**Student:** Here are readings, made for the exercise, from a tungsten Pirani wire in a nitrogen-filled load lock. The wire radius is $a$ = 5 µm, the tube radius $b$ = 5 mm. The tube is at $T$ = 300 K, the wire $\Delta T$ = 10 K warmer. The heat loss per length to the gas, $q$, has independent standard errors of 1 %; take the pressures as error-free.

| $p$ (Pa) | $q$ (mW/m) |
|---|---|
| 10 | 2.96 |
| 100 | 26.6 |
| 1000 | 132 |
| 10000 | 219 |

Can they really yield both the conductivity $k$ and the accommodation coefficient $\alpha$?

**Lecturer:** Assume steady conduction, a long, uniformly heated wire and $\Delta T\ll T$. Take an ideal gas of molecular mass $m$ = 28 amu, molar mass $M=N_Am$, and assumed heat-capacity ratio $\gamma$ = 1.4.

Molecules strike unit area at the rate $p/\sqrt{2\pi mk_BT}$. Their flux-weighted translational energy is $2k_BT$, so, including rotation, each carries $k_B/(\gamma-1)+k_B/2$ per kelvin. With $\alpha$ the fraction of full energy exchange achieved, the surface conductance is

$$h=\alpha gp,\qquad g=\frac{\gamma+1}{\gamma-1}\sqrt{\frac{R}{8\pi MT}}.$$

**Student:** That ignores collisions between molecules.

**Lecturer:** They enter through Fourier's law. With constant $k$, integrating $dr/(2\pi kr)$ gives the resistance $\ln(b/a)/(2\pi k)$. Our model puts it in series with the wire's surface resistance $1/(2\pi ah)$ and assigns none to the tube's surface:

$$q=\frac{2\pi k\,\Delta T}{\ln(b/a)+k/(ah)}=q_\infty\frac{p}{p+p_*},$$

where $q_\infty=2\pi k\Delta T/\ln(b/a)$ and $p_*=k/[a\alpha g\ln(b/a)]$. The loss is linear for $p\ll p_*$ and saturates for $p\gg p_*$.

**Student:** The unknowns are still tangled.

**Lecturer:** Take reciprocals: $1/q=A/p+B$. Two readings give

$$A=\frac{1/q_1-1/q_2}{1/p_1-1/p_2},\qquad B=\frac{p_2/q_2-p_1/q_1}{p_2-p_1},$$

$$\alpha=\frac{1}{2\pi ag\,\Delta T A},\qquad k=\frac{\ln(b/a)}{2\pi\,\Delta T B}.$$

The outermost pair yields, within this model, $\alpha$ = 0.801, $k$ = 26.0 mW/(m K) and $p_*=A/B$ = 788 Pa.

**Student:** Two parameters through two points prove nothing.

**Lecturer:** So predict the unused readings: 26.6 and 132 mW/m. Both agree within the stated error.

The pressure $p$ varies along the horizontal axis of the plot, with $\Delta T$ = 10 K and the fitted $\alpha$ and $k$ held fixed: the curve $q(p)$ drawn through the outer two readings also meets the inner two. At low pressure it follows the straight line set by $\alpha$, and at high pressure it levels off toward $q_\infty$ = 236 mW/m, set by $k$. The two limits cross at $p_*$ = 788 Pa, so your readings sample both regimes.

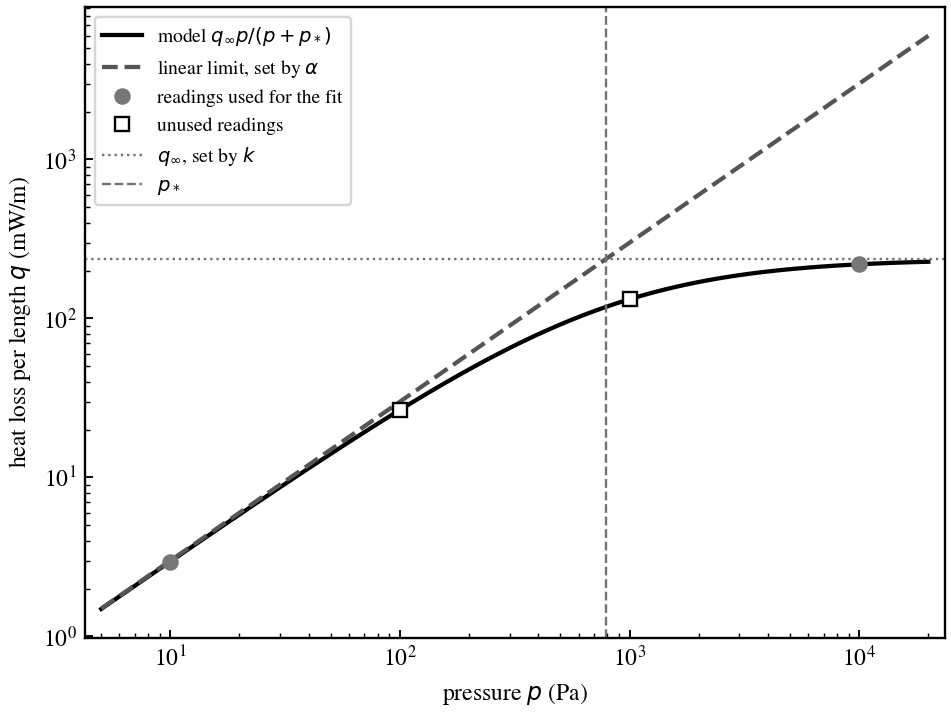

**Student:** But reciprocals and differences could amplify errors.

**Lecturer:** Write $\epsilon_i=\delta q_i/q_i$, so $\delta(1/q_i)=-\epsilon_i/q_i$. Since $\alpha\propto1/A$ and $k\propto1/B$, to first order

$$\frac{\delta\alpha}{\alpha}=u\epsilon_1+(1-u)\epsilon_2,\qquad u=\frac{p_2(p_1+p_*)}{p_*(p_2-p_1)},$$

$$\frac{\delta k}{k}=(1-v)\epsilon_1+v\epsilon_2,\qquad v=\frac{p_2+p_*}{p_2-p_1}.$$

Here $u$ = 1.01 and $v$ = 1.08. Adding in quadrature gives 1.0 % for $\alpha$ and 1.1 % for $k$. The two lowest pressures would instead give $v$ = 9.9 and 13 % for $k$. Both $u$ and $v$ exceed 1 and tend to 1 for $p_1\ll p_*\ll p_2$, so choose one reading well below $p_*$ and one well above.

**Student:** Suppose my wire radius is wrong.

**Lecturer:** The fit won't reveal it, because the data fix the combinations $a\alpha$ and $k/\ln(b/a)$. Hence $\delta\alpha/\alpha=-\delta a/a$ and $\delta k/k=-(\delta a/a)/\ln(b/a)$. Overstating $a$ by 5 % lowers $\alpha$ by that percentage, to first order, and $k$ by 0.72 %.

**Student:** Once calibrated, though, I can read any pressure?

**Lecturer:** Invert the response, holding the calibration fixed:

$$p=\frac{p_*q}{q_\infty-q},\qquad \frac{\delta p}{p}=\left(1+\frac{p}{p_*}\right)\frac{\delta q}{q}.$$

Your 1 % becomes 1.0 % at 10 Pa but 14 % at 10000 Pa. The saturation that lets you determine $k$ costs you the pressure.